**Problem.** A film of thickness $h$ is bonded to a substrate of thickness $H$. Both are free of stress at temperature $T_0$ and are then brought to temperature $T$.

(a) Show that for $h/H\to 0$ the film carries the equal biaxial stress

$$\sigma=\frac{E}{1-\nu}\int_{T_0}^{T}\left[\alpha_s(T')-\alpha_f(T')\right]dT' ,$$

which contains neither thickness. Here $E$ and $\nu$ are Young's modulus and Poisson's ratio of the film at $T$, and $\alpha_f$, $\alpha_s$ are the linear expansion coefficients of film and substrate.

(b) Evaluate the stress for an aluminium film on silicon cooled from 400 °C to 20 °C.

## Premises and conventions

Tensile stress and extension are positive. The $z$ axis is normal to the layers, with the interface at $z=0$, the film in $0<z<h$ and the substrate in $-H<z<0$. Strains are measured from the stress-free state at $T_0$.

1. Each layer is homogeneous and linear elastic, without plastic flow, creep or phase change, and the strains are small. The film is isotropic. The substrate is isotropic or a cubic crystal with an (001) surface. Both expand equally in all directions.
2. The temperature is uniform at the start and at the end.
3. The bond neither slips nor opens, so displacements are continuous at $z=0$.
4. The region considered is far from the edges. Stresses and strains there depend on $z$ alone, and the normal strain is the same in every in-plane direction.
5. No external load acts. The outer faces carry no traction, and the force and the bending moment per unit length vanish on every section normal to the layers.

## Solution to (a)

### Step 1. Free thermal strain

Let $L_i$ be the length of a free piece of layer $i$ ($i=f$ or $s$), and define $\alpha_i(T')=[1/L_i(T_0)]\,dL_i/dT'$. Integration gives the strain that the layer would have at $T$ if it were free:

$$e_i=\frac{L_i(T)-L_i(T_0)}{L_i(T_0)}=\int_{T_0}^{T}\alpha_i(T')\,dT' .$$

The mismatch strain is defined as

$$\Delta=e_s-e_f=\int_{T_0}^{T}\left[\alpha_s(T')-\alpha_f(T')\right]dT' .$$

### Step 2. Stresses on planes parallel to the interface

Since the stresses depend on $z$ alone, equilibrium without body force reduces to

$$\frac{d\sigma_{xz}}{dz}=\frac{d\sigma_{yz}}{dz}=\frac{d\sigma_{zz}}{dz}=0 .$$

These three components are therefore constant in each layer. They are continuous across the interface and vanish on the outer faces, so they are zero throughout. In both kinds of solid admitted by premise 1, $\varepsilon_{xz}$ is proportional to $\sigma_{xz}$ and $\varepsilon_{yz}$ to $\sigma_{yz}$. Hence $\varepsilon_{xz}=\varepsilon_{yz}=0$.

### Step 3. Biaxial stress–strain relation

Write $\varepsilon=\varepsilon_{xx}=\varepsilon_{yy}$. Hooke's law with thermal strain reads, for the film,

$$\varepsilon_{xx}=\frac{\sigma_{xx}-\nu(\sigma_{yy}+\sigma_{zz})}{E}+e_f,\qquad
\varepsilon_{yy}=\frac{\sigma_{yy}-\nu(\sigma_{xx}+\sigma_{zz})}{E}+e_f .$$

Subtraction gives $0=(1+\nu)(\sigma_{xx}-\sigma_{yy})/E$, so the two in-plane stresses are equal. With $\sigma_{zz}=0$ their common value $\sigma_f$ obeys

$$\varepsilon=\frac{1-\nu}{E}\,\sigma_f+e_f
\quad\Longrightarrow\quad
\sigma_f=M_f(\varepsilon-e_f),\qquad M_f=\frac{E}{1-\nu}.$$

The same argument applies to an isotropic substrate and gives $\sigma_s=M_s(\varepsilon-e_s)$.

For a cubic (001) substrate with stiffnesses $C_{11}$ and $C_{12}$, let $\eta=\varepsilon-e_s$ be the in-plane elastic strain and $\eta_z$ the elastic strain along $z$. The condition $\sigma_{zz}=2C_{12}\eta+C_{11}\eta_z=0$ gives $\eta_z=-2C_{12}\eta/C_{11}$, and then

$$\sigma_s=(C_{11}+C_{12})\eta+C_{12}\eta_z=M_s\eta,\qquad
M_s=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .$$

Both moduli $M_f$ and $M_s$ are positive for stable solids.

### Step 4. Strain across the thickness

The compatibility condition

$$\frac{\partial^2\varepsilon_{xx}}{\partial z^2}+\frac{\partial^2\varepsilon_{zz}}{\partial x^2}=2\frac{\partial^2\varepsilon_{xz}}{\partial x\,\partial z}$$

reduces to $d^2\varepsilon/dz^2=0$, because the strains do not depend on $x$. The strain is therefore linear in $z$ within each layer.

At the interface $u_x$ is continuous, and so is $\varepsilon=\partial u_x/\partial x$. From $\varepsilon_{xz}=0$ follows $\partial u_z/\partial x=-\partial u_x/\partial z$, and a further derivative gives

$$\frac{\partial^2u_z}{\partial x^2}=-\frac{d\varepsilon}{dz}.$$

Since $u_z$ is continuous along the whole interface, the left side has the same value in both layers, and so does the slope of the strain. One straight line thus describes the whole stack:

$$\varepsilon(z)=e_s+a+k\,\frac{z}{H},$$

with two dimensionless constants $a$ and $k$. The stresses become

$$\sigma_f(z)=M_f\left(\Delta+a+k\frac zH\right),\qquad
\sigma_s(z)=M_s\left(a+k\frac zH\right).$$

### Step 5. Balance of force and moment

Premise 5 requires

$$\int_{-H}^{0}\sigma_s\,dz+\int_0^h\sigma_f\,dz=0,\qquad
\int_{-H}^{0}z\,\sigma_s\,dz+\int_0^h z\,\sigma_f\,dz=0 .$$

Set $r=h/H$ and $m=M_f/M_s$. Carry out the integrals, then divide the first equation by $M_sH$ and the second by $M_sH^2$:

$$(1+mr)\,a-\frac{1-mr^2}{2}\,k=-mr\Delta,$$

$$-\frac{1-mr^2}{2}\,a+\frac{1+mr^3}{3}\,k=-\frac{mr^2}{2}\Delta .$$

The determinant of this system is

$$\frac{(1+mr)(1+mr^3)}{3}-\frac{(1-mr^2)^2}{4}=\frac{Q}{12},\qquad
Q=1+4mr+6mr^2+4mr^3+m^2r^4 .$$

Every term of $Q$ is positive, so the solution is unique. Cramer's rule gives

$$a=-\frac{mr\,(4+3r+mr^3)}{Q}\,\Delta,\qquad
k=-\frac{6mr\,(1+r)}{Q}\,\Delta .$$

### Step 6. Film stress and the limit of a thick substrate

The average of $\sigma_f$ over the film thickness is $\bar\sigma_f=M_f(\Delta+a+kr/2)$. Inserting $a$ and $k$ gives the numerator

$$Q-mr(4+3r+mr^3)-3mr^2(1+r)=1+mr^3 ,$$

and therefore

$$\bar\sigma_f=M_f\,\Delta\;\frac{1+mr^3}{1+4mr+6mr^2+4mr^3+m^2r^4}
=M_f\,\Delta\left[1-4mr+O(r^2)\right].$$

Now let $r\to0$ at fixed $m$. Both $a$ and $k$ tend to zero. Within the film $0\le z/H\le r$, so the term $kz/H$ also tends to zero at every height. The stress is then uniform through the film and equals

$$\boxed{\;\sigma=M_f\,\Delta=\frac{E}{1-\nu}\int_{T_0}^{T}\left[\alpha_s(T')-\alpha_f(T')\right]dT'\;}$$

Neither $h$ nor $H$ remains, and the stiffness of the substrate has dropped out as well. The substrate takes its free thermal strain $e_s$, and the film is stretched or compressed elastically to follow it.

**Sign.** If $\alpha_f>\alpha_s$ over the whole interval, the integrand is negative. On cooling, $T<T_0$, the integral runs towards lower temperature and is positive, so the film is in tension. On heating from the stress-free state it is in compression.

## Solution to (b)

**Model.** The film is assumed to be an elastic, isotropic aggregate of aluminium crystals, free of stress at 400 °C. Both expansion coefficients are assumed to keep their compiled room-temperature values over the whole interval. The resulting stress is that of this elastic model.

| Quantity | Compiled value | Source |
|---|---|---|
| $C_{11}$ of Al | 106.75 GPa | Blaschke |
| $C_{12}$ of Al | 60.41 GPa | Blaschke |
| $C_{44}$ of Al | 28.34 GPa | Blaschke |
| $\alpha_f$ (Al) | 23.1 ppm/K | Kaye and Laby Online |
| $\alpha_s$ (Si) | 2.6 ppm/K | Kaye and Laby Online |

**Biaxial modulus of the film.** The bulk modulus is $\kappa=(C_{11}+2C_{12})/3$, which gives 75.9 GPa. The shear modulus $G$ is taken as the mean of the Voigt and Reuss averages,

$$G_V=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad
G_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})},$$

which gives 26.1 GPa. For an isotropic solid

$$E=\frac{9\kappa G}{3\kappa+G},\qquad \nu=\frac{3\kappa-2G}{2(3\kappa+G)}
\quad\Longrightarrow\quad M_f=\frac{E}{1-\nu}=\frac{18\kappa G}{3\kappa+4G},$$

so that $M_f$ is 107 GPa.

**Mismatch strain.** With constant coefficients the integral is $\Delta=(\alpha_s-\alpha_f)(T-T_0)$. Both factors are negative, and $\Delta$ is 0.779 percent.

**Thickness check.** Take an assumed film thickness of 1000 nm and an assumed thickness of 0.7 mm for a silicon substrate with an (001) surface. The compiled stiffnesses $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018), assumed to apply at $T$, give $M_s$ = 180 GPa by the formula for a cubic substrate. The full expression of Step 6 then lies 0.34 percent below the thick-substrate limit.

The full average film stress of Step 6 is compared with its thick-substrate limit and with the first-order form $1-4mr$, all divided by $M_f\Delta$ and plotted against $r=h/H$ at the fixed modulus ratio $m$ = 0.596 of aluminium on silicon. For thin films both curves merge with the limit. As $r$ grows the stress drops below it, and the first-order form then overestimates the drop.

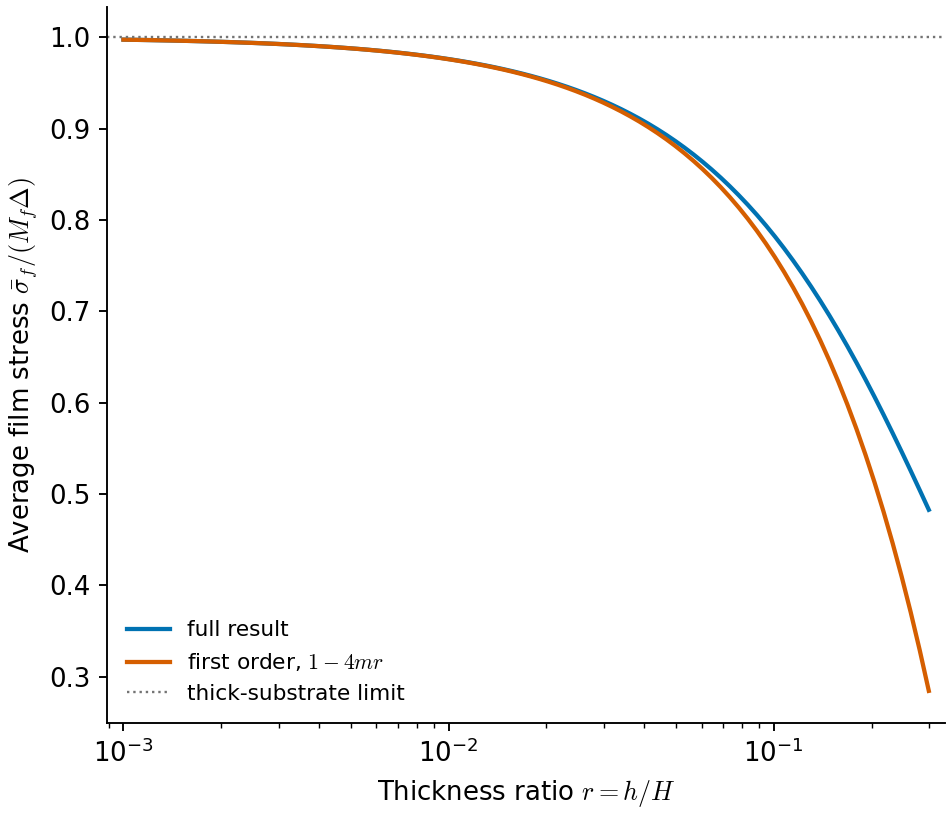

**Result.** The thick-substrate stress $\sigma=M_f\Delta$ is **837 MPa, tensile**.